Minimum latch voltage of a bistable floating-body transistor

PROBLEM 1. The balance of an open base

Lecturer: Take an n-channel transistor whose body has no contact. The source, body and drain act as emitter, base and collector. These are our conventions:

V is the drain-source voltage, with 0 < V < VB.
I is the electron current that reaches the drain junction, before multiplication.
M = 1/(1 − (V/VB)^m) is the multiplication factor, with m > 0.
I/b is the hole current lost from the body, which defines the gain b.

The gate-driven channel current, thermal generation and tunnelling are set to zero. At which voltage can a state of gain b sustain itself?

Student: Surely at VB, where M diverges. A floating base has no supply, so the avalanche must do everything.

Lecturer: It must supply the holes, which is a smaller task. Count them.

Solution.

Student: Of the electron current M·I that leaves the junction, (M − 1)·I is new. Each new electron comes with one hole, and the hole enters the body. So the supply is (M − 1)·I and the loss is I/b. A steady state with I > 0 needs

b(M − 1) = 1.

Lecturer: Now write u = (V/VB)^m.

Student: Then M − 1 = u/(1 − u). The balance becomes b·u = 1 − u, so u = 1/(1 + b) and

V = VB (1 + b)^(−1/m).

This is below VB for every b > 0. I withdraw the divergence.

PROBLEM 2. The largest gain

Lecturer: Let the gain depend on current as

b(I) = b0/D(I), D(I) = 1 + √(I1/I) + I/I2,

with positive constants b0, I1 and I2. Find the largest gain and its current.

Student: Isn't it simply b0?

Lecturer: Both added terms in D are positive at every I > 0, so b stays below b0. Find the minimum of D.

Solution.

Student: The derivative is D′(I) = −½ √I1 · I^(−3/2) + 1/I2. It vanishes at I^(3/2) = I2 √I1 / 2, which gives

I* = (I1 I2²/4)^(1/3).

But a zero slope could also be a maximum.

Lecturer: Scale the current to settle that. Put s = √(I/I*) and a = (I1/(4 I2))^(1/3). Then I*/I2 = a and √(I1/I*) = 2a, so

D = 1 + a·f(s), f(s) = 2/s + s².

Student: And f(s) − 3 = (s³ − 3s + 2)/s = (s − 1)²(s + 2)/s. That is never negative for s > 0, and it vanishes at s = 1. So it is the minimum, and

bmax = b0/(1 + 3a).

PROBLEM 3. The minimum voltage and the two currents

Lecturer: For which voltages do conducting states exist, and what are their currents?

Student: The voltage in Problem 1 falls as b rises. So I insert bmax and stop?

Lecturer: That gives the threshold. Show also how many states lie above it.

Solution.

Student: The balance b0(M − 1) = D becomes

f(s) = K, K = [b0(M − 1) − 1]/a.

Since f has the minimum 3, a solution needs K ≥ 3. That means b0(M − 1) ≥ 1 + 3a, or bmax(M − 1) ≥ 1. Because M rises with V, this is the same as

V ≥ Vmin = VB (1 + bmax)^(−1/m).

Lecturer: And the count?

Student: The slope f′(s) = 2(s³ − 1)/s² is negative below s = 1 and positive above it. Also f grows without bound at both ends. So for Vmin < V < VB there is one state with I < I* and one with I > I*. At Vmin they merge at I*, which is the fold.

Lecturer: The currents follow from s³ − K s + 2 = 0. Set s = 2√(K/3) cos θ. Then s³ − K s = 2(K/3)^(3/2) cos 3θ, so cos 3θ = −(3/K)^(3/2). With φ = arccos[−(3/K)^(3/2)], which lies between π/2 and π, the two positive roots are

s_high = 2√(K/3) cos(φ/3),
s_low = 2√(K/3) cos((2π − φ)/3).

The currents are I = I* s².

PROBLEM 4. Which state holds?

Student: Both states satisfy the balance, so I could store a bit in either one.

Lecturer: Balance says that the body charge can stay. Find out whether it returns after a small disturbance at fixed V. Let Q be the stored hole charge, and let I rise with Q, starting from I = 0 at Q = 0.

Solution.

Student: The charge obeys dQ/dt = (M − 1)I − I/b. Inserting D gives

dQ/dt = (a I/b0)·[K − f(s)].

For V > Vmin the bracket is positive between the two states and negative outside them. Just above the lower state the charge grows, and just below it the charge shrinks. That state is unstable. Around the upper state both signs drive the charge back, so it is stable.

Lecturer: Check it with the slope. At a balanced state, differentiating the net hole current with respect to I gives

d(dQ/dt)/dI = −(a/b0)(s³ − 1)/s.

Student: Positive for s < 1, negative for s > 1. It agrees. But then I have one stable conducting state. Where is the second state of the bit?

Lecturer: At I = 0. The loss is (I + √(I1 I) + I²/I2)/b0, which vanishes there together with the supply. Any current below the lower state decays towards zero.

Student: So the lower state is the watershed between "off" and "latched". And exactly at Vmin?

Lecturer: There K = 3, and the bracket is 3 − f(s) ≤ 0. A body slightly above I* returns to I*, but one slightly below it runs down to zero. The fold state has no protection on that side, so bistable storage needs V > Vmin.

PROBLEM 5. A short-channel FinFET body

Lecturer: Apply the chain to a model FinFET body with b0 = 200. The other parameters are assumed: VB = 3 V, m = 4, I1 = 0.1 µA and I2 = 100 µA. Find Vmin. Then find the states at a hold voltage of 0.9 V, and decide the fate of two writes that leave I = 1 µA and I = 0.1 µA at that voltage.

Student: With b0 this large, I would put b0 itself into the voltage formula. That gives 0.797 V, so a hold at 0.81 V should latch.

Lecturer: Test that against the largest gain.

Solution.

Student: The scale factor is a = 0.0630. Then

I* = 6.30 µA,
bmax = 168,
Vmin = 0.832 V.

At 0.81 V the product bmax(M − 1) is 0.899. It is below 1, so no current can sustain itself. My shortcut was too low by 35.0 mV.

Lecturer: Now the hold voltage of 0.9 V.

Student: It lies 68.2 mV above Vmin. But M − 1 is a mere 0.00817. How can so little multiplication keep the body charged?

Lecturer: The balance asks for b = 1/(M − 1), which is 122. This is below bmax, so the gain can meet it on either side of the fold.

Student: Then K = 10.1, and the roots give

lower state, unstable: I = 0.251 µA,
upper state, stable: I = 59.2 µA.

The drain terminal carries M·I, so the latched cell delivers 59.7 µA.

Lecturer: And the two writes?

Student: At 1 µA, b(M − 1) = 1.23. Supply exceeds loss, and the current climbs to the upper state. At 0.1 µA, b(M − 1) = 0.816. Loss exceeds supply, and the cell returns to zero. The first write stores the latched state and the second does not.

The fate of each write follows from the balance b(M − 1) = 1, plotted here as the voltage V that sustains each current I, with b0 = 200, VB = 3 V, m = 4, I1 = 0.1 µA and I2 = 100 µA. The curve has its minimum Vmin = 0.832 V at I*, and the hold voltage of 0.9 V cuts it at the lower and the upper state. Along the hold line, the first write lies between these states, above the curve, where supply exceeds loss; the second lies to the left of the lower state, below the curve, where loss exceeds supply.

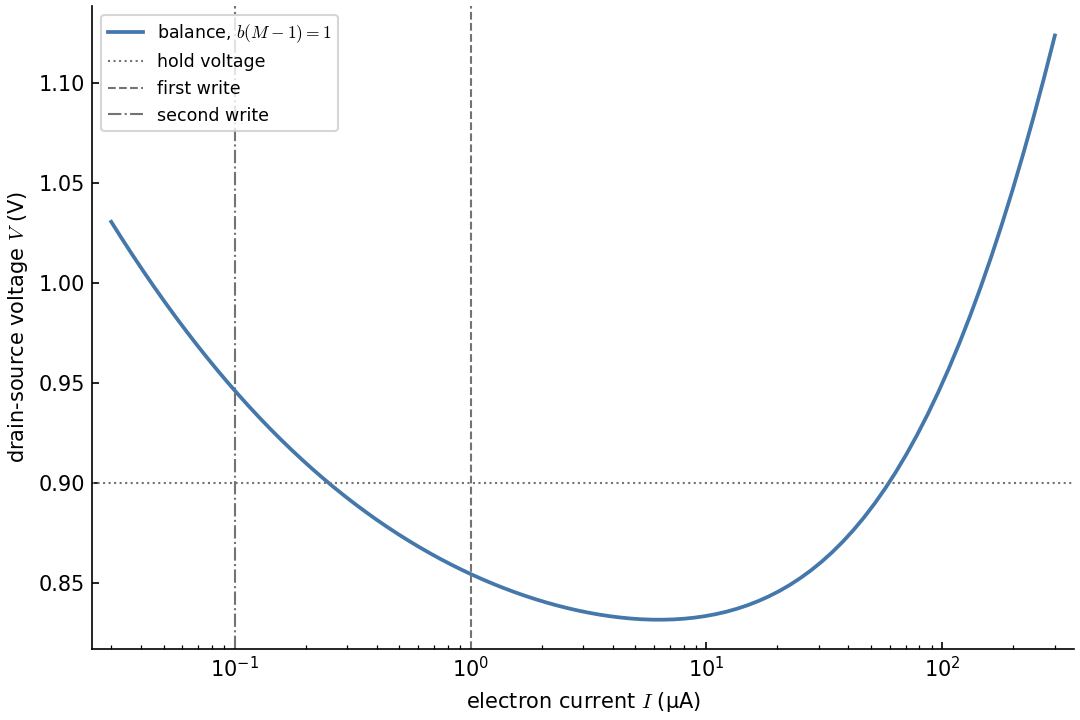

Lecturer: State the result with its premises.

Student: For an open body with this multiplication law and this gain law, and with no other source of holes, conducting states below VB require V ≥ VB (1 + bmax)^(−1/m), where bmax = b0/[1 + 3(I1/(4 I2))^(1/3)]. Above that minimum, at fixed voltage, the higher-current state is stable and the lower-current one is unstable. For the model FinFET body the minimum is 0.832 V.